# Three states of a clamped bar

An oxide bar changes on heating from an insulator, L, to a metal, H, which is 1.0 % shorter. The bar is compressed to 1 GPa as L, then clamped at that length with its sides free. It can stay all L, become all H, or divide into a piece of each and pay for the boundary between them.

The figure compares the free energies $f$ of these states in a two-phase model with rounded values close to those of vanadium dioxide. Both phases are equally stiff, and thermal expansion is neglected.

**Your task.** Cover the legend of panel (b) and ignore the colour code of the other panels.

1. Decide from shape alone which line is all L, which is all H and which is the divided bar.
2. Estimate how much of the divided bar is H at the temperature where it first becomes the best state.

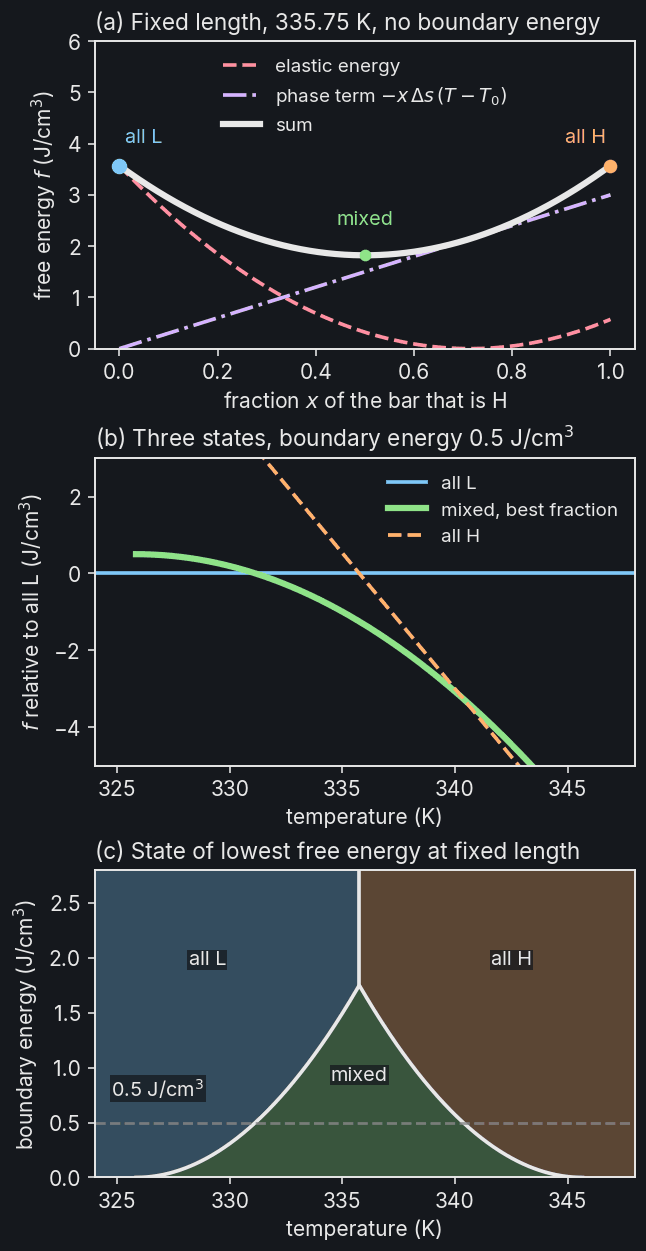

## The line of reasoning

**Slope counts the metal.** At fixed length, the slope of free energy against temperature is minus the entropy. Panel (b) measures everything from all L, so only the entropy gained by forming H remains. If a fraction $x$ is H, the slope is $-x\,\Delta s$, where $\Delta s$ is the entropy difference between H and L per volume, constant in this model. The divided bar obeys this too: its fraction shifts with temperature, but at the best fraction a small shift costs nothing to first order.

The horizontal line therefore contains no H: it is all L. The steep straight line has a constant composition different from L: it is all H. The line that bends must be changing its composition. It starts level, with almost no H, and steepens as H grows. It also starts above the horizontal line, because the boundary must be paid for before the division has brought any gain.

**Now the fraction.** Follow the bending line from its level start to its first crossing with the horizontal one. It falls by 0.5 J/cm³ over about 5 K, a mean slope of −0.1 J/(cm³ K). The curve is a parabola with its top at the start, so the slope at the crossing is twice the mean, about −0.2. The steep straight line falls by 8 J/cm³ across the height of the panel, in about 11 K, which gives −0.7. Hence

$$x \approx \frac{0.2}{0.7} \approx 0.3 .$$

The divided state does not enter with a thin sliver of metal. In equilibrium, more than a quarter of the bar changes at once, since a smaller piece would not repay its boundary. The fraction then grows smoothly, until the last quarter or so also changes in one step at the second crossing.

## Where each state wins

All L is best on the cold side and all H on the hot side. Between them the divided bar can win because the pink dashed curve of panel (a) bends upwards. Each further piece of H relieves less elastic energy than the one before, and the last pieces even stretch the bar. The phase term changes equally with every piece, so the first can lower the sum while the last raise it. In real vanadium dioxide, such tension can bring in a second insulating phase, so the hot side belongs to the two-phase model.

How costly may the boundary become before division never pays? Return to panel (b) and find the temperature at which the two straight lines cross. Measure how far the bending line lies below that crossing. A higher boundary energy lifts the bending line without changing its shape, so this gap is the extra cost it can bear. Add the 0.5 J/cm³ already paid, and compare your sum with the peak of the green region in panel (c).

The same sum answers a question about size. A single boundary across the bar has a fixed energy per area, so its energy per volume of bar is inversely proportional to the bar's length. Divide your sum by 0.5 J/cm³: that is the factor by which this bar could be shortened, at the same initial strain, before the middle option disappears. A still shorter bar has only two choices, and its equilibrium change from L to H is a single jump at the vertical line in panel (c).